# Next run: shift the energy zero, keep the grids

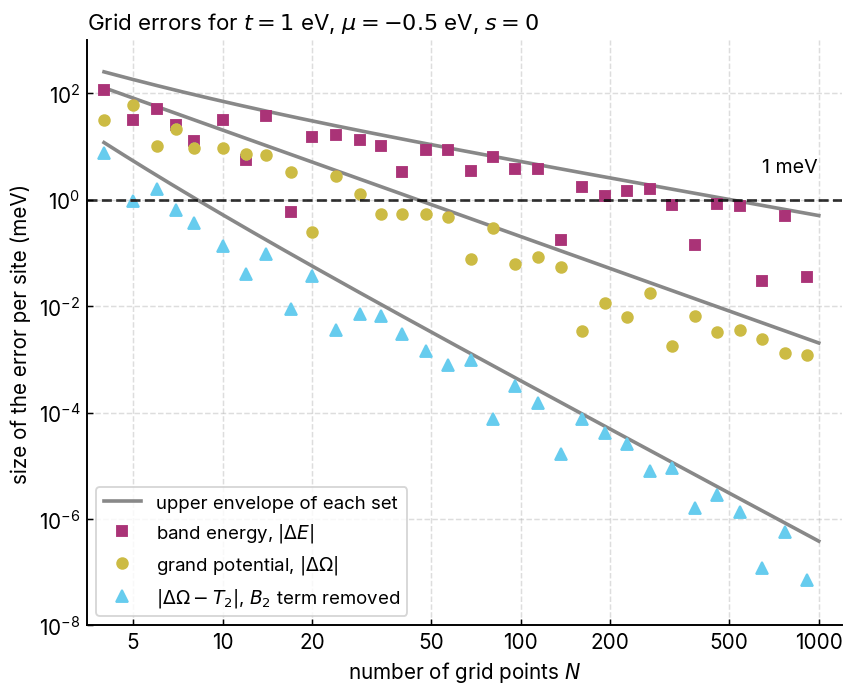

**Scale to settle.** The system is a model spinless chain with one cosine band, at zero temperature and fixed chemical potential $\mu$. Compare the top two grey lines at $N=100$: the band energy's ceiling is about 25 times that of the grand potential, and the gap widens to the right. The two quantities are linked by

$$\Delta E=\mu\,\Delta n+\Delta\Omega ,$$

where $\Delta n$ is the grid error in the number of electrons per site. The count term therefore dominates the energy ceiling over nearly the whole range drawn. Its weight $\mu$ depends on where energy is counted from, here the band centre.

**Run 1: test the weight.** Raise the band and $\mu$ together by 0.45 eV, so that $\mu=-0.05$ eV. The occupied states are unchanged, so circles and triangles must stay exactly where they are. Only the squares may move.

Use $N=81$, the second square left of the 100 line, as the sharp test. The square reads about 6.4 meV and the circle below it about 0.3 meV. Both parts of $\Delta E$ have the same sign on this grid, so the count contributes 6.1 meV. A tenth of that, plus the unchanged 0.3 meV, predicts 0.9 meV.

The new ceiling is $50/N+2028/N^2$ in meV. Its two parts are equal near $N=41$, and it passes 1 meV near $N=77$. Set this against the present crossing of the top line with the dashed one: a tenfold smaller $\mu$ saves less than a factor of ten in grid points, because only the count part shrinks. The unchanged $\Omega$ part, negligible at the old crossing, supplies about a third of the ceiling at the new one.

**Run 2: aim for 0.001 meV.** The ceilings give the cost of each route:

| Route | Grid points needed |
|---|---|
| Band energy, original zero | about 500,000 |
| Grand potential, uncorrected | about 1,400 |
| Grand potential, $T_2$ subtracted | read from the lowest grey line at $10^{-3}$ meV |

Take the third route. The correction is

$$T_2=\frac{2\pi v_F}{N^2}\left(\theta^2-\theta+\tfrac16\right),$$

with $v_F$ the band slope at the Fermi point $k_F$ (lattice constant 1) and $\theta$ the fractional part of $Nk_F/2\pi$. If the band energy itself is needed, add $\mu k_F/\pi$ to the corrected $\Omega$. Adding $\mu$ times the grid count would bring the large error back.

**Acceptance rule.** Choose $N$ from the ceiling, never from one small error. The lone square under the dashed line left of $N=20$ shows why: the next grid, with more points, is worse by a factor of about 25. What changed is the position of $k_F$ between neighbouring grid points.